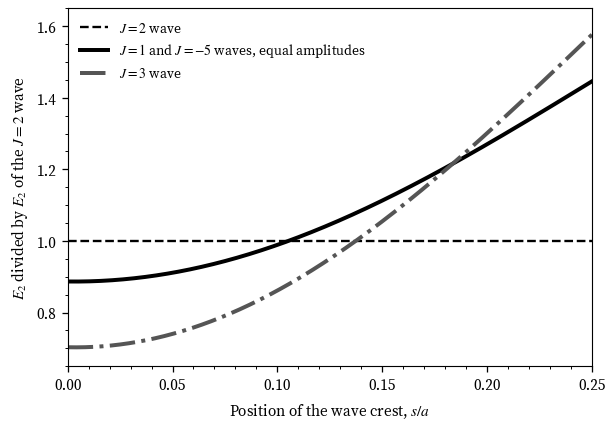

**Exercise**

A weak static potential wave acts on a one-dimensional model crystal: a ring of six cells of length $a$, with interacting electrons treated self-consistently. It represents no particular material. The wavevector is $2\pi J/(6a)$, and $s$ is the crest position measured from a fixed point in a cell. In the two-wave option, both components have a crest at $s$. All three options have the same mean-square potential, and their second-order energies $E_2$ are negative.

You want the energy lowered as much as possible.

1. Which option should you choose at each crest position shown?
2. Now the crest lands at random, with all positions in a cell equally likely. Which option gives the largest average lowering, and which the largest guaranteed lowering?

**Solution**

**1.** Since $E_2<0$, the highest curve wins. Follow the upper edge of the three curves: the $J=2$ wave leads up to $s/a\approx0.105$, the two-wave option from there to about $0.18$, and the $J=3$ wave beyond.

**2.** The figure covers only a quarter of a cell, so the rest must come from symmetry. $E_2$ is built from products of two wave components. In a periodic crystal, a product contributes only if its two $J$ values add to a multiple of 6. A real wave contains both $J$ and $-J$, so sums of zero always occur; they don't depend on $s$. Sums of $\pm6$ occur for $3+3$ and $1+5$, but not for $J=2$. They add a single harmonic of period $a$.

Both curved lines have their minimum almost at $s=0$, so to good accuracy

$$y(s)\approx C-D\cos(2\pi s/a),\qquad D>0.$$

The cosine averages to zero over a cell, and it also vanishes at $s/a=0.25$. The right edge of the figure therefore gives the averages: about 1.6 for $J=3$ and 1.45 for the two-wave option, against 1 for $J=2$. **The $J=3$ wave wins on average.**

The guaranteed lowering is set by each curve's minimum, found at the left edge. There the order is reversed: **the $J=2$ wave gives the best guarantee.**